# Contact potential in three dimensions: how does a cutoff turn the divergent Born series into a finite T-matrix?

## Question

I want to describe a slow Rydberg electron scattering off a ground-state Rb atom with a contact potential $V=g\,\delta^3(\mathbf r)$, where $\mathbf r$ is the relative coordinate and $m$ is the reduced mass. The first Born approximation gives the scattering length $a=mg/(2\pi\hbar^2)$. The second Born term, however, is

$$g^2\int\frac{d^3q}{(2\pi)^3}\,\frac{1}{E-\hbar^2q^2/2m+i0},$$

which diverges linearly at large $q$. If I cut the integral off at $q=\Lambda$, the result depends on $\Lambda$.

How do I get a finite, cutoff-independent $T$-matrix out of this? Why can I not keep $g$ fixed and positive, and when is there a bound state? I would like to see every sign and factor, and one example with numbers.

## Answer

With a cutoff, the Lippmann–Schwinger equation can be solved in closed form. At fixed $g$ its solution tends to zero as $\Lambda\to\infty$. A finite, nonzero limit results when $g$ is made to depend on $\Lambda$ in such a way that the scattering length $a$ stays fixed, and this limit has a bound-state pole for $a>0$.

### 1. Premises and conventions

**Kinematics.** Two distinguishable, nonrelativistic particles scatter elastically in a single channel. After removal of the centre-of-mass motion the free Hamiltonian is $H_0=\mathbf p^2/2m$, with eigenvalues $\varepsilon_q=\hbar^2q^2/2m$. The symbols $q$, $k$ and $\Lambda$ denote wave numbers, so the cutoff in momentum is $\hbar\Lambda$. I abbreviate

$$C\equiv\frac{2\pi\hbar^2}{m}.$$

**Normalisation.** Plane waves obey

$$\langle\mathbf r|\mathbf q\rangle=e^{i\mathbf q\cdot\mathbf r},\qquad \int\frac{d^3q}{(2\pi)^3}\,|\mathbf q\rangle\langle\mathbf q|=1 .$$

Matrix elements of $V$ and $T$ between plane waves then have the dimension of energy times volume.

**Interaction.** The delta potential has $\langle\mathbf q'|V|\mathbf q\rangle=g$ for all $\mathbf q$ and $\mathbf q'$. The regularised interaction is defined by keeping this value when both wave numbers are below $\Lambda$ and setting it to zero otherwise:

$$V_\Lambda=g\,|\chi\rangle\langle\chi|,\qquad \langle\mathbf q|\chi\rangle=\theta(\Lambda-q). \tag{1}$$

Here $\theta$ is the unit step function and $g$ is real and nonzero. The norm $\langle\chi|\chi\rangle=\Lambda^3/6\pi^2$ is finite, so $V_\Lambda$ is a bounded Hermitian operator of rank one and $H_0+V_\Lambda$ is self-adjoint.

**Transition operator.** With $G_0(z)=(z-H_0)^{-1}$, the operator $\hat T(z)$ is defined by the Lippmann–Schwinger equation

$$\hat T=V_\Lambda+V_\Lambda G_0\hat T. \tag{2}$$

The complex energy is written as

$$z=-\frac{\hbar^2\kappa^2}{2m},\qquad \operatorname{Re}\kappa>0\ \text{on the physical sheet}. \tag{3}$$

Putting $\kappa=\eta-ik$ with $k>0$ and $\eta\to0^+$ gives $\operatorname{Im}z=\hbar^2\eta k/m>0$. The outgoing-wave limit $z=E+i0$, with $E=\hbar^2k^2/2m$, is therefore $\kappa=-ik$. Scattering energies are restricted to $0<k<\Lambda$, and the limit $\Lambda\to\infty$ is taken at fixed energy.

**Amplitude and scattering length.** The amplitude $f$ is defined by $\psi\to e^{i\mathbf k\cdot\mathbf r}+f\,e^{ikr}/r$ at large $r$. The sign of the scattering length is fixed by $a=-\lim_{k\to0}f$.

### 2. Solving the Lippmann–Schwinger equation

The right-hand side of (2) begins with $V_\Lambda$, whose range is spanned by $|\chi\rangle$. Any solution thus has the form $\hat T=|\chi\rangle\langle w|$ with some bra $\langle w|$. Inserting this form into (2) gives

$$\langle w|=g\langle\chi|+g\,I(z)\,\langle w|,$$

where

$$I(z)\equiv\langle\chi|G_0(z)|\chi\rangle=\int_{q<\Lambda}\frac{d^3q}{(2\pi)^3}\,\frac{1}{z-\varepsilon_q} \tag{4}$$

is the integral in your second Born term, now cut off. For $gI\neq1$ the unique solution is $\langle w|=g\langle\chi|/(1-gI)$. Hence

$$\hat T(z)=\tau(z)\,|\chi\rangle\langle\chi|,\qquad \frac1{\tau(z)}=\frac1g-I(z). \tag{5}$$

No expansion in $g$ was made, so (5) holds whether or not the Born series converges. All matrix elements of $\hat T$ between plane waves below the cutoff equal the single number $\tau(z)$. In particular, the on-shell element does not depend on the scattering angle.

### 3. The integral $I(z)$

The angular integration in (4) gives $4\pi$, and by (3) the denominator is $-\hbar^2(q^2+\kappa^2)/2m$. The prefactor becomes $m/\pi^2\hbar^2=2/\pi C$. Splitting the integrand as $q^2/(q^2+\kappa^2)=1-\kappa^2/(q^2+\kappa^2)$ leads to

$$I(z)=-\frac{2}{\pi C}\int_0^\Lambda\frac{q^2\,dq}{q^2+\kappa^2}=-\frac{2}{\pi C}\left[\Lambda-\kappa\arctan\frac\Lambda\kappa\right]. \tag{6}$$

For real positive $\kappa$ we have $\arctan(\Lambda/\kappa)=\pi/2-\arctan(\kappa/\Lambda)$. With the principal branch both sides are analytic in $\operatorname{Re}\kappa>0$, so the identity holds on the whole physical sheet, and

$$I(z)=-\frac1C\left[\frac{2\Lambda}{\pi}-\kappa+\frac{2\kappa}{\pi}\arctan\frac\kappa\Lambda\right]. \tag{7}$$

The first term grows with the cutoff but does not depend on the energy. The second depends on the energy but not on the cutoff. The third vanishes as $\Lambda\to\infty$. Since the divergent part is a constant, it can be absorbed into the constant $1/g$ in (5).

For scattering, put $\kappa=-ik$ and use $\arctan(-iu)=-i\operatorname{artanh}u$ for $0<u<1$:

$$I(E+i0)=-\frac1C\left[\frac{2\Lambda}{\pi}+ik-\Delta(k)\right],\qquad \Delta(k)\equiv\frac{2k}{\pi}\operatorname{artanh}\frac k\Lambda. \tag{8}$$

The sign of the imaginary part can be checked directly from (4). The Sokhotski–Plemelj formula gives

$$\operatorname{Im}I=-\pi\int\frac{d^3q}{(2\pi)^3}\,\delta(E-\varepsilon_q)=-\pi\,\frac{k^2}{2\pi^2}\,\frac{m}{\hbar^2k}=-\frac kC,$$

in agreement with (8).

Comparing the series $\operatorname{artanh}u=u+u^3/3+\dots$ with its first term and with the geometric series $u+u^3+\dots$ bounds the remainder:

$$\frac{2k^2}{\pi\Lambda}\le\Delta(k)\le\frac{2k^2\Lambda}{\pi(\Lambda^2-k^2)}. \tag{9}$$

Combining (5) and (8) gives the on-shell $T$-matrix for arbitrary $g$ and $\Lambda$:

$$\frac{C}{\tau(E+i0)}=\frac Cg+\frac{2\Lambda}{\pi}+ik-\Delta(k). \tag{10}$$

### 4. From $\tau$ to the amplitude and the scattering length

The scattering state is $|\psi\rangle=|\mathbf k\rangle+G_0\hat T|\mathbf k\rangle$. Since $\langle\chi|\mathbf k\rangle=1$ for $k<\Lambda$, the scattered part is $\tau\,G_0|\chi\rangle$. The angular average of $e^{i\mathbf q\cdot\mathbf r}$ is $\sin(qr)/qr$, so

$$\psi(\mathbf r)=e^{i\mathbf k\cdot\mathbf r}+\frac{2\tau}{\pi Cr}\int_0^\Lambda\frac{q\sin qr}{k^2-q^2+i0}\,dq .$$

Write the integral as one from $0$ to $\infty$ minus one from $\Lambda$ to $\infty$. The first has an even integrand and equals $1/2i$ times the integral of $q\,e^{iqr}/(k^2-q^2+i0)$ along the whole real axis. Closing the contour in the upper half-plane picks up the pole at $q=k+i0$ and gives $-(\pi/2)e^{ikr}$.

In the second integral the factor $q/(q^2-k^2)$ decreases monotonically to zero. The second mean value theorem then bounds its modulus by $2\Lambda/[(\Lambda^2-k^2)r]$. Therefore

$$\psi(\mathbf r)=e^{i\mathbf k\cdot\mathbf r}-\frac\tau C\,\frac{e^{ikr}}{r}+\rho(r),\qquad |\rho(r)|\le\frac{4\Lambda\,|\tau|}{\pi C(\Lambda^2-k^2)\,r^2}. \tag{11}$$

The remainder $\rho$ falls off faster than $1/r$ and does not contribute to the amplitude. Reading off $f$, and letting $k\to0$ in (10), we find

$$f=-\frac\tau C,\qquad \frac1a=\frac Cg+\frac{2\Lambda}{\pi}. \tag{12}$$

Your first Born result $a=g/C$ is the leading term of (12) in the parameter $2g\Lambda/\pi C$. At fixed $g$ this parameter grows without bound with the cutoff.

### 5. A fixed coupling gives no scattering

For $g>0$ both terms in the expression for $1/a$ are positive, so

$$0<a<\frac{\pi}{2\Lambda}.$$

However strong the repulsion is, its scattering length stays below a bound that shrinks to zero as the cutoff is raised.

The same happens at nonzero energy. At fixed $g$ and $k$, the term $2\Lambda/\pi$ in (10) grows, the terms $C/g$ and $ik$ stay constant, and $\Delta$ vanishes by (9). Thus

$$\lim_{\Lambda\to\infty}\Lambda\,\tau=\frac{\pi C}{2}=\frac{\pi^2\hbar^2}{m},\qquad\text{so}\qquad \tau\to0. \tag{13}$$

The total cross section $4\pi|f|^2$ behaves asymptotically as $\pi^3/\Lambda^2$, with no dependence on $g$. A repulsive delta potential of fixed strength, defined as the limit of (1), does not scatter in three dimensions. The sign of $g$ was not used in obtaining (13), so a fixed negative $g$ also gives $\tau\to0$ at fixed energy.

### 6. Renormalisation

By (10), $\tau$ can have a nonzero limit at a given $k$ only if the combination $C/g+2\Lambda/\pi$ remains bounded. By (12) this combination is $1/a$. We therefore prescribe a finite, nonzero scattering length $a$ and solve (12) for the coupling at each cutoff:

$$\boxed{\ \frac1{g(\Lambda)}=\frac{m}{2\pi\hbar^2a}-\frac{m\Lambda}{\pi^2\hbar^2}\ } \tag{14}$$

An equivalent form is

$$g(\Lambda)=\frac{Ca}{1-x},\qquad x\equiv\frac{2a\Lambda}{\pi},$$

where the point $x=1$ is excluded. For $\Lambda>\pi/(2|a|)$ the coupling is negative for either sign of $a$. It approaches zero as $-\pi^2\hbar^2/(m\Lambda)$, a leading behaviour that does not contain $a$. The scattering length is carried by the finite term of $1/g$ that is left after the term linear in $\Lambda$ is removed.

Inserting (14) into (10) cancels that linear term:

$$\tau(E+i0)=\frac{C}{1/a+ik-\Delta(k)}. \tag{15}$$

By (9), $\Delta\to0$ as $\Lambda\to\infty$. Calling the limit $T(E)$, we obtain

$$\boxed{\ T(E)=\frac{2\pi\hbar^2/m}{1/a+ik},\qquad k=\frac{\sqrt{2mE}}{\hbar}\ } \tag{16}$$

The two parameters $g$ and $\Lambda$ have been replaced by the single parameter $a$.

**Distance from the limit.** Dividing (16) by (15) gives $T/\tau=1-\Delta/(1/a+ik)$, and hence

$$\left|\frac T\tau-1\right|=\frac{|a|\,\Delta(k)}{\sqrt{1+k^2a^2}}. \tag{17}$$

By (9) this deviation falls as $1/\Lambda$ at fixed $k$ and $a$. No assumption on the size of $ka$ has entered.

**Phase shift.** An isotropic amplitude is a pure $s$ wave, whose phase shift $\delta_0$ is defined by $1/f=k\cot\delta_0-ik$. Equations (12) and (15) give

$$k\cot\delta_0=-\frac1a+\Delta(k)=-\frac1a+\frac{2k^2}{\pi\Lambda}+O\!\left(\frac{k^4}{\Lambda^3}\right).$$

With the effective range $r_e$ defined by $k\cot\delta_0=-1/a+r_ek^2/2+\dots$, the cutoff model has $r_e=4/(\pi\Lambda)$. In the limit the effective range vanishes and $\tan\delta_0=-ka$.

**Unitarity and cross section.** Because $\Delta$ is real, $\operatorname{Im}(1/f)=-k$ at every cutoff. This is equivalent to $\operatorname{Im}f=k|f|^2$, the optical theorem for an isotropic amplitude. The total cross sections at finite cutoff and in the limit are

$$\sigma_\Lambda=\frac{4\pi}{(1/a-\Delta)^2+k^2},\qquad \sigma=\frac{4\pi a^2}{1+k^2a^2}. \tag{18}$$

**Position space.** At fixed $r>0$ the remainder in (11) vanishes as $\Lambda\to\infty$. The $s$-wave part of $\psi$, multiplied by $r$, becomes $u(r)=\sin(kr)/k+f e^{ikr}$ with $1/f=-1/a-ik$. Its logarithmic derivative at the origin is

$$\frac{u'(0)}{u(0)}=\frac{1+ikf}{f}=-\frac1a .$$

The renormalised interaction thus acts as free motion for $r>0$ together with this energy-independent condition at the origin, the Bethe–Peierls boundary condition.

### 7. The pole and the bound state

A bound state $|b\rangle$ of energy $z<0$ satisfies $(z-H_0)|b\rangle=g|\chi\rangle\langle\chi|b\rangle$, so it is proportional to $G_0(z)|\chi\rangle$. Projecting on $\langle\chi|$ gives the condition $gI(z)=1$. By (5), the negative-energy eigenvalues therefore coincide with the negative-energy poles of $\tau$.

For real $\kappa>0$, equations (5), (6) and (14) give

$$\frac C\tau=\frac1a-B(\kappa),\qquad B(\kappa)\equiv\frac{2\kappa}{\pi}\arctan\frac\Lambda\kappa=\frac2\pi\int_0^\Lambda\frac{\kappa^2\,dq}{q^2+\kappa^2}. \tag{19}$$

The integral form shows that $B$ increases strictly with $\kappa$, from $0$ at $\kappa\to0$ to $2\Lambda/\pi$ at $\kappa\to\infty$. The equation $B=1/a$ therefore has one root if $a>\pi/(2\Lambda)$ and none otherwise. For $a<0$ there is no negative-energy bound state at any cutoff. For $a>0$ there is one as soon as $\Lambda>\pi/(2a)$.

At fixed $\kappa$, the function $B$ is smaller than $\kappa$ and rises towards $\kappa$ as $\Lambda\to\infty$. The root consequently approaches $1/a$ from above. In the limit,

$$\boxed{\ T(z)=\frac{C}{1/a-\kappa},\qquad E_b=-\frac{\hbar^2}{2ma^2}\quad(a>0)\ } \tag{20}$$

where $E_b$ is the energy of the pole. The first formula reduces to (16) at $\kappa=-ik$, and the pole lies at $k=i/a$.

The limiting state has $\langle\mathbf q|b\rangle\propto1/(q^2+1/a^2)$. Normalised to one, it reads

$$\langle\mathbf r|b\rangle=\frac{e^{-r/a}}{\sqrt{2\pi a}\;r},\qquad \langle\mathbf q|b\rangle=\frac{4\pi}{\sqrt{2\pi a}\,(q^2+1/a^2)}.$$

The residue checks these factors. From (3), $z-E_b=(\hbar^2/2m)(1/a-\kappa)(1/a+\kappa)$, so (20) gives

$$\lim_{z\to E_b}(z-E_b)\,T(z)=\frac{\hbar^2C}{ma}=\frac{C^2}{2\pi a}.$$

On the other hand, the solution of (2) can be written as $\hat T=V_\Lambda+V_\Lambda(z-H_0-V_\Lambda)^{-1}V_\Lambda$, whose residue at a bound state is $V_\Lambda|b\rangle\langle b|V_\Lambda$. The Schrödinger equation gives $\langle\mathbf q|V_\Lambda|b\rangle=(E_b-\varepsilon_q)\langle\mathbf q|b\rangle$, which tends to $-C/\sqrt{2\pi a}$. Its square is the same residue.

For $a<0$ the denominator in (20) vanishes at $\kappa=1/a<0$, outside the physical sheet. The corresponding function $e^{r/|a|}/r$ is not normalisable. This pole is a virtual state, located at $z=-\hbar^2/(2ma^2)$ on the second sheet.

### 8. What happens to the Born series

Iterating (2) produces a factor $gI$ for each additional interaction, so the Born series is geometric:

$$\tau=g\sum_{j=0}^\infty(gI)^j. \tag{21}$$

It converges to (5) for $|gI|<1$ and diverges otherwise. At fixed $g$, equation (8) shows that $|gI|$ grows linearly with $\Lambda$. The series thus diverges at a sufficiently large cutoff, while the solution (5) becomes small according to (13).

With the running coupling (14), the ratio of successive terms is

$$gI=\frac{a\Delta-ika-x}{1-x}.$$

At threshold it equals $x/(x-1)$, so the series converges there for $x<1/2$, a range that includes every negative $a$. As $\Lambda\to\infty$ at fixed $k$, the ratio tends to $1$ and $g$ tends to $0$. Each term of (21) then tends to zero, although $\tau$ tends to the nonzero value (16). The cutoff cannot be removed term by term in powers of $g$.

It can be removed after the terms are regrouped in powers of $a$. At fixed $\Lambda$, insert $g=Ca(1+x+\dots)$ and (8) into the first two Born terms:

$$g+g^2I=Ca\,\bigl[1+x+(-x-ika+a\Delta)\bigr]+O(a^3).$$

The term $+x$ comes from the first Born term and cancels the linear divergence $-x$ of the second. By (15) the cancellation persists in every order, because the expansion of $\tau$ is $Ca\sum_j(a\Delta-ika)^j$. Letting $\Delta\to0$ in each term gives

$$T=Ca\sum_{j=0}^\infty(-ika)^j,\qquad |ka|<1. \tag{22}$$

The constant $Ca=2\pi\hbar^2a/m$, which your first Born formula identifies with $g$, is therefore the $T$-matrix at threshold. Keeping this first term of (22) leaves the deviation $|Ca/T-1|=|ka|$.

### 9. The shape of the cutoff drops out

Replace the step in (1) by $\langle\mathbf q|\chi\rangle=F(q/\Lambda)$. Assume that $F(s)$ is real, bounded and continuous at $s=0$, that $F(0)=1$, and that $\int_0^\infty s^2F^2\,ds$ is finite. Equation (5) is unchanged, and the splitting that led to (6) now gives

$$I(z)=-\frac{2}{\pi C}\left[c_F\Lambda-\kappa^2\int_0^\infty\frac{F(q/\Lambda)^2}{q^2+\kappa^2}\,dq\right],\qquad c_F\equiv\int_0^\infty F(s)^2\,ds .$$

For $\operatorname{Re}\kappa>0$, dominated convergence shows that the integral over $q$ tends to $\pi/(2\kappa)$. If $\Lambda$ is replaced by $c_F\Lambda$ in (14), then $C/\tau\to1/a-\kappa$, which is (20) again. The step has $c_F=1$, and the Gaussian $F=e^{-s^2/2}$ has $c_F=\sqrt\pi/2$. The coupling $g(\Lambda)$ depends on the shape of the cutoff, while the limiting $T$-matrix is the same for this whole class of shapes.

### 10. Numerical illustration: Rydberg electron and ground-state Rb atom

Take a model in which the electron occupies a hydrogenic level, with principal quantum number $n=$ 30, around a fixed, singly charged core. An Rb atom of mass $M=$ 87 amu is at rest at a distance $R=$ 1200 $a_0$ from the core, where $a_0$ is the Bohr radius. In the collision the electron is treated as a free plane wave with its local classical speed.

The atom is taken as structureless, with one spin channel and with the contact interaction as its whole coupling to the electron. The scattering length is an assumed parameter, $a=$ −15 $a_0$. All results below belong to this model.

With the Hartree energy $E_h$ and the electron mass $m_e$, the local kinetic energy of the electron is

$$K=\frac{e^2}{4\pi\varepsilon_0R}-\frac{E_h}{2n^2},$$

which amounts to 7.56 meV. The reduced mass $m=m_eM/(m_e+M)$ is 0.9999937 $m_e$. The relative wave number $k=(m/\hbar)\sqrt{2K/m_e}$ is 0.0236 $a_0^{-1}$, so $ka=$ −0.354.

The threshold $T$-matrix is $Ca=$ −0.380 eV nm³. At the collision energy, (16) gives

- $\operatorname{Re}T=Ca/(1+k^2a^2)=$ −0.338 eV nm³,
- $\operatorname{Im}T=-Cka^2/(1+k^2a^2)=$ −0.119 eV nm³,
- $\delta_0=-\arctan(ka)=$ 0.340 rad.

The cross section (18) is $\sigma=$ 2513 $a_0^2$, or 7.04 nm². Since $|ka|<1$, the series (22) converges. Its first term alone gives $4\pi a^2$, which exceeds $\sigma$ by the factor $1+k^2a^2=$ 1.125.

Because $a<0$, the model has no bound state, and its pole is a virtual state at −60.5 meV on the second sheet. Reversing the sign of $a$ would leave $\sigma$ unchanged and put a bound state at this energy on the physical sheet.

The table follows the removal of the cutoff. The second, third and fourth columns use the running coupling and come from (14), (18) and (17). The last column holds the coupling at the positive value $g=C|a|$, for which (12) requires replacing $1/a$ in $\sigma_\Lambda$ by $1/|a|+2\Lambda/\pi$.

| $\Lambda a_0$ | $g(\Lambda)/Ca$ | $\sigma_\Lambda/a_0^2$, running $g$ | $\lvert T/\tau-1\rvert$ | $\sigma_\Lambda/a_0^2$, fixed $g$ |
|---|---|---|---|---|
| 0.1 | 0.512 | 2287 | 0.051 | 756 |
| 1 | 0.0948 | 2490 | 0.0050 | 25.4 |
| 10 | 0.0104 | 2511 | 5.0 × 10⁻⁴ | 0.304 |
| 100 | 0.00105 | 2513 | 5.0 × 10⁻⁵ | 0.00309 |

With the fixed coupling the cross section falls towards zero, and the last entry agrees to within one percent with the asymptote $\pi^3/\Lambda^2=$ 0.00310 $a_0^2$ that follows from (13). With the running coupling, $g$ itself falls towards zero, the deviation from (16) shrinks by about a factor of ten from row to row, and the cross section approaches 2513 $a_0^2$.

How large must the cutoff be before each limiting behaviour sets in? The plot shows $\sigma_\Lambda$ against $\Lambda$ at $k=$ 0.0236 $a_0^{-1}$, for the running coupling that keeps $a=$ −15 $a_0$ and for the fixed coupling $g=C|a|$. Once $\Lambda$ is well above $\pi/(2|a|)=$ 0.10 $a_0^{-1}$, the fixed-coupling curve joins the asymptote $\pi^3/\Lambda^2$, while the running-coupling curve has already levelled off at the renormalised cross section $\sigma$.

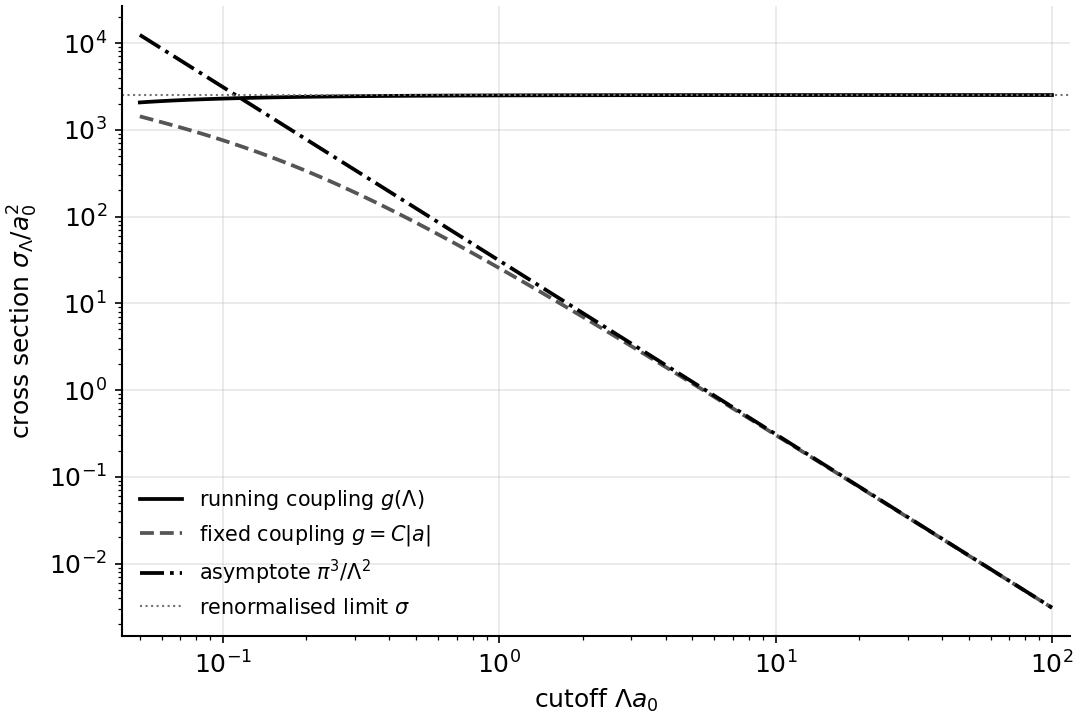

